# Centre temperature of a uniformly heated box

**Problem.** A rectangular box with sides $a$, $b$, $c$ lies inside an unbounded solid of the same material. From time $0$ on, a constant total power $P$ is released uniformly in the box. Find the temperature rise at its centre at time $t$, and evaluate it for the gate-edge hot zone of a GaN transistor, treated as buried in GaN.

## Premises and conventions

1. The solid is homogeneous and isotropic. Its density $\rho$, specific heat $c_p$ and conductivity $\kappa$ do not depend on temperature. The diffusivity is $D=\kappa/(\rho c_p)$.
2. Heat moves by Fourier conduction, and no surface or interface is present.
3. The origin is the box centre, with axes along the edges. The rise $\Delta T(\mathbf r,t)$ is measured from the uniform initial temperature, so $\Delta T(\mathbf r,0)=0$.
4. The error function is $\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}\,dy$.

Let $H(\mathbf r)$ be 1 inside the box and 0 outside. The power density is $PH/(abc)$, and energy conservation gives

$$\frac{\partial \Delta T}{\partial t}=D\nabla^2\Delta T+\frac{P}{\rho c_p\,abc}\,H(\mathbf r).$$

Temperature and heat flux are continuous across the box faces.

## Step 1: Spreading of an initially hot interval

In one dimension, a unit initial value on $|x|<a/2$ spreads by convolution with the heat kernel:

$$U_a(x,s)=\int_{-a/2}^{a/2}\frac{e^{-(x-x')^2/(4Ds)}}{\sqrt{4\pi Ds}}\,dx'.$$

The substitution $y=(x'-x)/\sqrt{4Ds}$ turns this into

$$U_a(x,s)=\frac12\left[\operatorname{erf}\frac{a/2-x}{\sqrt{4Ds}}+\operatorname{erf}\frac{a/2+x}{\sqrt{4Ds}}\right].$$

The kernel satisfies the heat equation, hence $\partial_sU_a=D\,\partial_x^2U_a$. As $s\to0^+$, $U_a$ tends to 1 for $|x|<a/2$ and to 0 for $|x|>a/2$. Its integral over all $x$ remains $a$, because the kernel has unit area.

## Step 2: Three dimensions

Define $u(\mathbf r,s)=U_a(x,s)\,U_b(y,s)\,U_c(z,s)$. By the product rule,

$$\partial_su=(\partial_sU_a)U_bU_c+U_a(\partial_sU_b)U_c+U_aU_b(\partial_sU_c)=D\nabla^2u.$$

Away from the faces, $u\to H$ as $s\to0^+$. Thus $u$ describes the spreading of a box that starts with unit temperature rise.

## Step 3: Continuous heating

The heat released in a short interval $dt'$ raises the box by $P\,dt'/(\rho c_p abc)$ and then spreads for the time $s=t-t'$. The equation is linear, so the contributions add:

$$\Delta T(\mathbf r,t)=\frac{P}{\rho c_p\,abc}\int_0^t u(\mathbf r,s)\,ds.$$

**Verification.** The time derivative of the integral is $u(\mathbf r,t)$. At a point off the box surface, the second derivatives of $u$ stay bounded as $s\to0^+$, since exponentially small factors outweigh the inverse powers of $s$. The Laplacian may therefore be taken under the integral:

$$D\nabla^2\int_0^tu\,ds=\int_0^t\partial_su\,ds=u(\mathbf r,t)-H(\mathbf r).$$

Subtracting this from the time derivative leaves $H(\mathbf r)$, as the heat equation requires.

At the faces, the slope is

$$\partial_xU_a=\frac{e^{-(x+a/2)^2/(4Ds)}-e^{-(x-a/2)^2/(4Ds)}}{\sqrt{4\pi Ds}},\qquad |\partial_xU_a|\le\frac{1}{\sqrt{4\pi Ds}}.$$

The bound is integrable at $s=0$, and $0\le u\le1$. Temperature and flux are therefore continuous everywhere. The solution is bounded for finite $t$ and vanishes at $t=0$. By the uniqueness theorem for bounded solutions of the heat equation, it is the required one.

The slope is negative for $x>0$ and positive for $x<0$. The same holds along $y$ and $z$, so the centre is the hottest point.

## Step 4: The centre

At $x=0$ the two error functions in $U_a$ are equal:

$$U_a(0,s)=\operatorname{erf}\frac{a/2}{\sqrt{4Ds}}=\operatorname{erf}\frac{a}{4\sqrt{Ds}}.$$

With the corresponding factors for $b$ and $c$,

$$\boxed{\Delta T(0,t)=\frac{P}{\rho c_p\,abc}\int_0^t\operatorname{erf}\frac{a}{4\sqrt{Ds}}\;\operatorname{erf}\frac{b}{4\sqrt{Ds}}\;\operatorname{erf}\frac{c}{4\sqrt{Ds}}\;ds}$$

## Step 5: Short and long times

**Short times.** As $t\to0^+$, each error function tends to 1, so $\Delta T(0,t)$ approaches the adiabatic rise $Pt/(\rho c_p abc)$. Each factor is below 1 for $s>0$, so this rise is an upper bound at every $t>0$.

**Long times.** Since $e^{-y^2}\le1$, $\operatorname{erf}z\le2z/\sqrt\pi$ for $z\ge0$. The product of the three factors is then at most $abc/[8(\pi Ds)^{3/2}]$, and

$$0\le\Delta T(0,\infty)-\Delta T(0,t)\le\frac{P}{\rho c_p}\int_t^\infty\frac{ds}{8(\pi Ds)^{3/2}}=\frac{P}{4\rho c_p(\pi D)^{3/2}\sqrt t}.$$

The centre therefore approaches a finite steady temperature.

## Step 6: A control formula for a long box

Set

$$\alpha=\frac{a}{4\sqrt{Dt}},\qquad \beta=\frac{b}{4\sqrt{Dt}},\qquad \eta=\frac{c}{4\sqrt{Dt}}.$$

For $s\le t$ the factor containing $b$ lies between $\operatorname{erf}\beta$ and 1. Replacing it by 1 thus changes the result by at most the fraction $1-\operatorname{erf}\beta$ of the replaced value.

Write the other two factors as integrals of the heat kernel over the $a\times c$ cross-section, and integrate over time first. With $r^2=x^2+z^2$,

$$\int_0^t\frac{e^{-r^2/(4Ds)}}{4\pi Ds}\,ds=\frac{1}{4\pi D}E_1\!\left(\frac{r^2}{4Dt}\right),\qquad E_1(\zeta)=\int_\zeta^\infty\frac{e^{-y}}{y}\,dy.$$

Putting $x=av/2$ and $z=cw/2$, and using the symmetry of the four quadrants, gives the long-box value

$$\Delta T_{\rm long}=\frac{P}{4\pi\kappa b}\int_0^1\!\!\int_0^1E_1(\alpha^2v^2+\eta^2w^2)\,dv\,dw.$$

Now use $E_1(\zeta)=-\gamma_E-\ln\zeta+\int_0^\zeta(1-e^{-y})\,dy/y$, where $\gamma_E$ is Euler's constant. The last integral lies between 0 and $\zeta$, and the mean of $\zeta=\alpha^2v^2+\eta^2w^2$ is $(\alpha^2+\eta^2)/3$.

For the logarithm, integration over $w$ gives

$$\int_0^1\ln(\alpha^2v^2+\eta^2w^2)\,dw=\ln(\alpha^2v^2+\eta^2)-2+\frac{2\alpha v}{\eta}\arctan\frac{\eta}{\alpha v}.$$

Integration over $v$, by parts, then gives

$$M=\ln(\alpha^2+\eta^2)-3+\frac{\alpha}{\eta}\arctan\frac{\eta}{\alpha}+\frac{\eta}{\alpha}\arctan\frac{\alpha}{\eta}.$$

Therefore

$$\frac{P}{4\pi\kappa b}(-\gamma_E-M)\le\Delta T_{\rm long}\le\frac{P}{4\pi\kappa b}\left(-\gamma_E-M+\frac{\alpha^2+\eta^2}{3}\right).$$

## Numerical illustration: gate-edge hot zone in GaN

The exercise specifies:

| Quantity | Value |
|---|---|
| length $a$ along the channel | 500 nm |
| length $b$ along the gate | 0.1 mm |
| depth $c$ | 50 nm |
| power $P$ | 2 W |
| pulse length $t$ | 100 ns |
| initial temperature | 300 K |

The conductivity is the compiled lattice value for GaN at 300 K, $\kappa$ = 210 W/(m K) (Toher, 2017), held constant. The volumetric heat capacity is an assumed model parameter, $\rho c_p$ = 2.6 × 10⁶ J/(m³ K). Hence $D$ = 0.808 cm²/s and $\sqrt{Dt}$ = 2840 nm.

The scaled lengths are $\alpha$ = 0.0440, $\beta$ = 8.80 and $\eta$ = 0.00440. With $s=tv^2$, the boxed result becomes

$$\Delta T(0,t)=\frac{Pt}{\rho c_p\,abc}\,J,\qquad J=\int_0^12v\,\operatorname{erf}\frac{\alpha}{v}\,\operatorname{erf}\frac{\beta}{v}\,\operatorname{erf}\frac{\eta}{v}\,dv.$$

The adiabatic prefactor is 3.08 × 10⁴ K, and quadrature gives $J$ = 0.00185. The centre rise is therefore

**$\Delta T(0,t)$ = 57.0 K**,

and the model's centre temperature at the end of the pulse is 357 K.

**Control.** Here $1-\operatorname{erf}\beta$ = 1.6 × 10⁻³⁵, so the long-box formula applies with at most this fractional change. Its lower bound is 57.0 K, and its upper bound lies 0.0049 K higher. This confirms the quadrature. The factor $J$ is the ratio of the centre rise to the adiabatic rise: conduction during the pulse keeps the centre below one hundredth of the adiabatic value.

The centre rise lies above the long-box lower bound for the shortest pulses, then merges with its logarithmic growth, and finally falls below it and levels off as the finite length $b$ comes into play. Both are plotted against the pulse length $t$, with the power fixed at $P$ = 2 W, the sides at $a$ = 500 nm, $b$ = 0.1 mm and $c$ = 50 nm, and the material values as above.

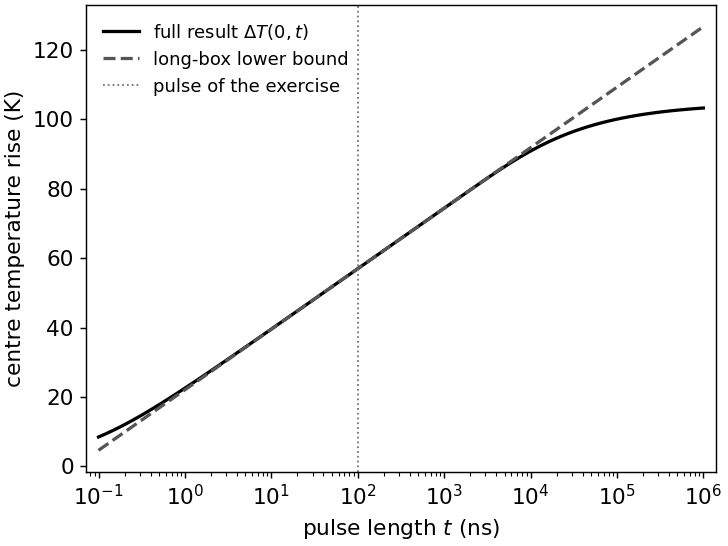

